Question

How many repeats per wafer give the best estimate of the wafer-to-wafer variance?

I want to estimate the wafer-to-wafer variance of the thickness of an HfO₂ film. I measure one site per wafer with an ellipsometer, and I am assuming that the noise of a reading has the same standard deviation as the true variation between wafers. I have time for 120 readings in total, with the same number on every wafer, and I will separate the two variances by one-way analysis of variance (ANOVA). Should I take 12 wafers and read each one 10 times, or take more wafers with fewer repeats? Repeats help me to subtract the noise, but they leave me with fewer wafers. Is there an optimum, and how is it derived for a general noise level?

Answer

With noise equal to the wafer variation, read each wafer twice. More generally, take a balanced study with independent normal part effects and errors, and fix a large total number of readings. The variance of the ANOVA estimate of the part variance is then least at

    m = 1 + σ_e²/σ_p²

repeats per part, where σ_e² is the variance of the measurement error and σ_p² is the variance from part to part. Your parts are the wafers. This formula treats m as a real variable; section 7 gives the optimum for a finite total, and section 8 gives the rule for whole numbers.

1. Premises

(a) There are a wafers, labelled i = 1, …, a, and each is read m times, with readings labelled j = 1, …, m. Equal m for all wafers is what "balanced" means. A reading is

    y_ij = μ + p_i + e_ij.    (1)

The constant μ is the unknown mean thickness of the process, including any fixed offset of the instrument. The wafer effect p_i is the deviation of the true thickness of wafer i from the process mean, and it is the same in all readings of that wafer. The term e_ij is the error of the individual reading.

(b) The p_i are normal with mean 0 and variance σ_p² > 0. The e_ij are normal with mean 0 and variance σ_e² > 0. All these variables are mutually independent, so a repeat is a fresh draw of the error on an unchanged wafer. The noise ratio is defined as a ratio of variances:

    r = σ_e²/σ_p².

(c) The total number of readings, N = am, is fixed. A reading on a new wafer costs the same as a repeat, and as many wafers are available as the design calls for.

(d) The quantity to be minimised is the variance, over imagined repetitions of the whole study, of the ANOVA estimate of σ_p². The estimate is kept as computed, even when it comes out negative.

We require a ≥ 2 and m ≥ 2. With a = 1 the single wafer effect cannot be told apart from μ. With m = 1 the readings are independent normal variables of variance σ_p² + σ_e², so their distribution does not change when variance is moved from one component to the other, and the two cannot be separated.

Below, E[X] is the expectation of X, Var X is its variance, and a bar denotes an arithmetic mean.

2. A lemma on normal samples

Let z_1, …, z_k be k ≥ 2 independent normal variables with mean 0 and variance s². Their joint density is proportional to exp[−Σ z_j²/(2s²)]. Introduce the new variables

    w_0 = (z_1 + … + z_k)/√k = √k z̄,

    w_n = (z_1 + … + z_n − n z_(n+1))/√[n(n+1)],    n = 1, …, k − 1.

Call the w_n with n ≥ 1 the contrasts. Each coefficient vector has unit length: for w_0 the squared coefficients add up to k/k, and for a contrast they add up to (n + n²)/[n(n+1)]. The vectors are also mutually orthogonal. The coefficients of a contrast sum to zero, and on the positions that this contrast occupies, the coefficients of w_0 and of every later contrast are constant.

The transformation is therefore orthogonal. It preserves the sum of squares and has a Jacobian of absolute value 1, so the joint density of the w's is proportional to exp[−Σ w_n²/(2s²)]. This factorises, which shows that the w's are again independent normal variables with mean 0 and variance s². Moreover,

    Σ (z_j − z̄)² = Σ z_j² − k z̄² = w_1² + … + w_(k−1)².    (2)

The sum of squared deviations is thus a sum of k − 1 squares of independent normal variables, and it is independent of the mean z̄.

We also need the first two moments of such a sum. For a standard normal variable u, integration by parts against the density gives E[u⁴] = 3E[u²] = 3, so Var(u²) = 3 − 1 = 2. Let M be the average of ν squares of independent normal variables, each with mean 0 and variance s²; ν is called the number of degrees of freedom. Each square has mean s² and variance 2s⁴, and the variances of independent terms add. Hence

    E[M] = s²,    Var M = 2s⁴/ν.    (3)

3. The two mean squares

Let ȳ_i be the mean of the readings on wafer i and ȳ the mean of all readings. The within-wafer and between-wafer mean squares are defined as

    M_e = Σ_i Σ_j (y_ij − ȳ_i)² / [a(m − 1)],

    M_p = m Σ_i (ȳ_i − ȳ)² / (a − 1).

Take M_e first. By (1), y_ij − ȳ_i = e_ij − ē_i, because μ and p_i cancel. Applying (2) to the m errors of one wafer turns its sum of squared deviations into m − 1 squared contrasts, each contrast having variance σ_e². Different wafers have independent errors, so M_e is the average of a(m − 1) independent squares. By (3),

    E[M_e] = σ_e²,    Var M_e = 2σ_e⁴/[a(m − 1)].    (4)

Now take M_p. The wafer means are ȳ_i = μ + p_i + ē_i. The a variables √m (p_i + ē_i) are independent and normal, with mean 0 and variance

    m(σ_p² + σ_e²/m) = mσ_p² + σ_e².

Their sum of squared deviations from their own mean is m Σ_i (ȳ_i − ȳ)², since μ cancels again. By (2), M_p is the average of a − 1 independent squares, and (3) gives

    E[M_p] = mσ_p² + σ_e²,    Var M_p = 2(mσ_p² + σ_e²)²/(a − 1).    (5)

Finally, M_e is a function of the error contrasts, while M_p is a function of the p_i and the ē_i. The contrasts are independent of the ē_i by the lemma, and independent of the p_i by premise (b). The two mean squares are therefore independent.

4. The estimate and its variance

The ANOVA estimate is obtained by setting each mean square equal to its expectation and solving for σ_p². Call it T:

    T = (M_p − M_e)/m.

From (4) and (5), E[T] = (mσ_p² + σ_e² − σ_e²)/m = σ_p². The estimate is unbiased for every design, so its variance is also its mean squared error. Because M_p and M_e are independent, their variances add in the difference:

    Var T = (2/m²) [ (mσ_p² + σ_e²)²/(a − 1) + σ_e⁴/(a(m − 1)) ].    (6)

Now impose the budget. With a = N/m we have a − 1 = (N − m)/m and a(m − 1) = N(m − 1)/m. Substituting these and σ_e² = rσ_p² in (6) gives

    Var T = (2σ_p⁴/N) G(m),

    G(m) = N(m + r)²/[m(N − m)] + r²/[m(m − 1)].    (7)

The prefactor 2σ_p⁴/N does not depend on m, so the best design is the one with the smallest G.

To isolate the dependence on N, use N/(N − m) = 1 + m/(N − m) in the first term:

    G(m) = (m + r)²/m + r²/[m(m − 1)] + (m + r)²/(N − m).

The first two terms simplify, because

    (m + r)²/m = m + 2r + r²/m,

    r²/[m(m − 1)] = r²/(m − 1) − r²/m.

The terms r²/m cancel in the sum, leaving

    G(m) = g(m) + (m + r)²/(N − m),    (8)

    g(m) = m + 2r + r²/(m − 1).    (9)

No approximation has been made up to this point.

5. The optimum for a large total

At fixed m and r, the last term of (8) tends to zero as N grows, and G tends to g. The difference can be bounded. That last term equals (m + r)²/m multiplied by m/(N − m) = 1/(a − 1), and (m + r)²/m is one of the two positive terms that were added to make g. Therefore

    0 < G − g < g/(a − 1).    (10)

Replacing G by g thus changes the variance by a fraction less than 1/(a − 1).

To minimise g, write m = 1 + (m − 1) and complete the square, using

    (m − 1 − r)²/(m − 1) = (m − 1) − 2r + r²/(m − 1).

Equation (9) becomes

    g(m) = 1 + 4r + (m − 1 − r)²/(m − 1).    (11)

For m > 1 the last term is positive, except at m − 1 = r, where it vanishes. The minimum in the large-N limit is therefore at

    m* = 1 + r = 1 + σ_e²/σ_p².    (12)

There g = 1 + 4r, and to leading order in 1/N the least variance is

    Var T ≈ (2σ_p⁴/N)(1 + 4r) = 2σ_p²(σ_p² + 4σ_e²)/N.    (13)

The optimum (12) does not contain N. Once the budget is large, extra readings should go into extra wafers, with the number of repeats unchanged.

6. Where the m − 1 comes from

Multiplying (9) by 2σ_p⁴/N splits the large-N variance into three terms:

    (2σ_p⁴/N) g(m) = 2σ_p⁴/a + 4σ_p²σ_e²/N + 2σ_e⁴/[N(m − 1)].    (14)

Each term can be identified by a second calculation. Suppose that μ is known, and form the estimate T₀ that results from T when ȳ is replaced by μ and the divisor a − 1 by a. For one wafer put d_j = y_ij − μ. Its contribution to T₀, before averaging over wafers, is

    d̄² − Σ (d_j − d̄)²/[m(m − 1)] = [ (Σ d_j)² − Σ d_j² ]/[m(m − 1)],

where we used Σ (d_j − d̄)² = Σ d_j² − m d̄². The right side is the average of the products d_j d_k over all pairs j < k. So T₀ is the average product over all pairs of readings that share a wafer, and the number of these pairs is

    K = am(m − 1)/2 = N(m − 1)/2.

By (1), each product equals p_i² + p_i(e_ij + e_ik) + e_ij e_ik. Averaging gives

    T₀ = (1/a) Σ_i p_i² + (2/a) Σ_i p_i ē_i + (1/K) Σ_pairs e_ij e_ik.

The second and third sums have mean zero. The three sums are uncorrelated, because every cross product between them contains an independent variable of mean zero to the first power. For the same reason, the products belonging to different pairs in the third sum are uncorrelated. The variances of the three parts are then

    2σ_p⁴/a,    (4/a) σ_p² (σ_e²/m) = 4σ_p²σ_e²/N,    σ_e⁴/K = 2σ_e⁴/[N(m − 1)],

which are the three terms of (14).

The first term comes from sampling a finite number of wafers, and at fixed N it grows in proportion to m. The second is the same for every way of dividing the budget. The third is noise averaged over pairs, and it falls as 1/(m − 1) because each reading has m − 1 partners on its wafer. The derivatives of the first and third terms with respect to m are 2σ_p⁴/N and −2σ_e⁴/[N(m − 1)²]. They cancel when m − 1 = σ_e²/σ_p², which is (12) again.

7. The optimum for a finite total

Section 5 took the limit of large N first and minimised afterwards. To show that the minimum at finite N approaches (12), we now minimise G itself over real m with 1 < m < N.

Write m + r = (N + r) − (N − m) in the last term of (8):

    (m + r)²/(N − m) = (N + r)²/(N − m) − 2(N + r) + (N − m).

On adding (9), the terms m and 2r cancel, and

    G(m) = r²/(m − 1) + (N + r)²/(N − m) − N.    (15)

The first two derivatives are

    G′(m) = −r²/(m − 1)² + (N + r)²/(N − m)²,

    G″(m) = 2r²/(m − 1)³ + 2(N + r)²/(N − m)³.

The second derivative is positive throughout the interval, and G diverges at both ends. Hence G is strictly convex and has a single minimum, at the zero of G′. All the quantities being squared in G′ are positive, so the condition G′ = 0 reduces to

    (m − 1)(N + r) = r(N − m).

This is linear in m, and its solution is

    m_N = 1 + r(N − 1)/(N + 2r).    (16)

At this point N − m_N = (N − 1)(N + r)/(N + 2r). Inserting both distances in (15) gives

    G(m_N) = (N + 2r)²/(N − 1) − N = [N(1 + 4r) + 4r²]/(N − 1).    (17)

As N → ∞, (16) tends to 1 + r and (17) tends to 1 + 4r, in agreement with (12) and (13). The gap between the two optima is

    m* − m_N = r(1 + 2r)/(N + 2r).    (18)

The finite-N optimum thus lies below 1 + r. The gap is the fraction (1 + 2r)/(N + 2r) of m* − 1, so for the position of the optimum a "large" total means N ≫ 1 + 2r.

8. Whole numbers, and an uncertain noise ratio

A balanced design needs a whole number m that divides N, with 2 ≤ m ≤ N/2. Since G falls to the left of m_N and rises to the right of it, the best admissible m is either the nearest one below m_N or the nearest one above it, and (15) decides between them. If all admissible values lie on one side of m_N, the nearest is best.

For r ≤ 1, equation (18) gives m_N < 1 + r ≤ 2. Two repeats are then the best balanced design for every even N ≥ 4, with no appeal to a large total.

For general r and large N, compare neighbouring whole numbers by means of (9):

    g(m + 1) − g(m) = 1 − r²/[m(m − 1)].    (19)

This difference increases with m, and one more repeat lowers g as long as m(m − 1) < r². The best whole number is therefore the smallest m ≥ 2 with m(m − 1) ≥ r², provided that N is a multiple of it. This gives m = 2 for r ≤ √2, m = 3 for √2 ≤ r ≤ √6, and m = 4 for √6 ≤ r ≤ √12, with a tie at each boundary.

The design has to be chosen before the data exist, so it rests on a planning value of r. By (11), no whole number m ≥ 2 gives a g below 1 + 4r, so a comparison with this minimum over real m gives an upper bound on the large-N price of a wrong value. If you take m = 2 and the true ratio is r, the large-N variance exceeds the minimum (13) by the fraction

    g(2)/(1 + 4r) − 1 = (r − 1)²/(1 + 4r).

The derivative of this fraction with respect to r is (r − 1)(4r + 6)/(1 + 4r)², so the fraction grows steadily on either side of r = 1. It equals 1/12 at r = 1/2 and 1/9 at r = 2. If the true variance ratio is within a factor of 2 of unity, two repeats therefore give a large-N variance at most 1/9 above the minimum.

9. Numerical illustration: the HfO₂ wafers

Take a model of your process that obeys premises (a) to (d), with an assumed wafer-to-wafer standard deviation σ_p = 0.05 nm and an assumed ellipsometer noise σ_e = 0.05 nm. The numbers that follow belong to this model. The variance to be estimated is σ_p² = 0.00250 nm², the noise ratio is r = 1, and the budget is N = 120 readings.

The large-N rule (12) gives m* = 2, and the finite-N formula (16) gives m_N = 1.98. By section 8 the best balanced design is m = 2, with a = 60 wafers.

For this design M_p has expectation 0.00750 nm² and 59 degrees of freedom, while M_e has expectation 0.00250 nm² and 60 degrees of freedom. By (5) and (4), their standard deviations are 0.00138 nm² and 4.56 × 10⁻⁴ nm². Adding these in quadrature and dividing by m = 2, as in (6), gives

    √(Var T) = 7.27 × 10⁻⁴ nm²,

which is 29.1 % of σ_p². The large-N expression (13) gives 28.9 %.

Other ways of dividing the same budget follow from (9) and (15). The relative standard deviation of the estimate is √(Var T)/σ_p² = √(2G/N), and the last column is the variance of T divided by its value at m = 2.

    m     wafers     g        G        relative s.d.     variance ratio
    2     60         5.00     5.08     29.1 %            1
    3     40         5.50     5.64     30.7 %            1.11
    4     30         6.33     6.55     33.0 %            1.29
    6     20         8.20     8.63     37.9 %            1.70
    10    12         12.11    13.21    46.9 %            2.60

Your plan of 12 wafers with 10 readings each has 2.60 times the variance of the best design. At fixed m the variance (6) falls as wafers are added, and with 10 repeats it first drops below that of the two-repeat design at 30 wafers, or 300 readings. In this model, the best balanced use of your 120 readings is to measure 60 wafers twice each.

The number of repeats m is varied in the figure as a real number, at a fixed total of N = 120 readings, to compare the exact relative standard deviation √(2G/N) with its large-N form √(2g/N). For r = 1 the exact curve is lowest near m = 2, at 29.1 %, and climbs to 46.9 % at your 10 repeats; with σ_e doubled, so that r = 4, the minimum is higher and broader and lies just below m* = 5. The large-N curves always lie below the exact ones, and the gap widens at large m, where few wafers remain.

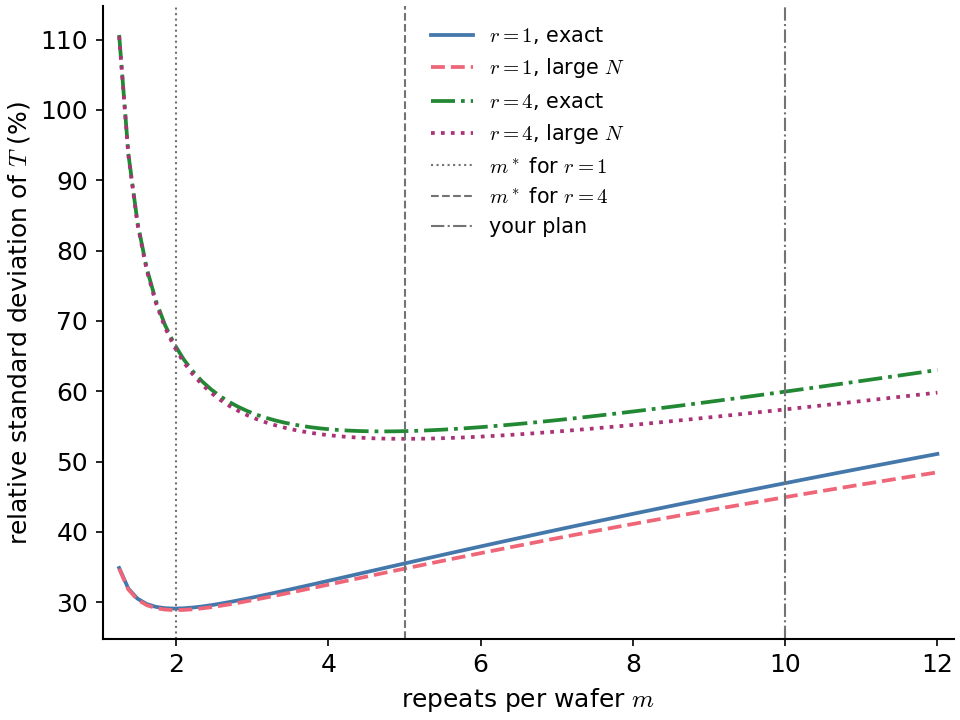

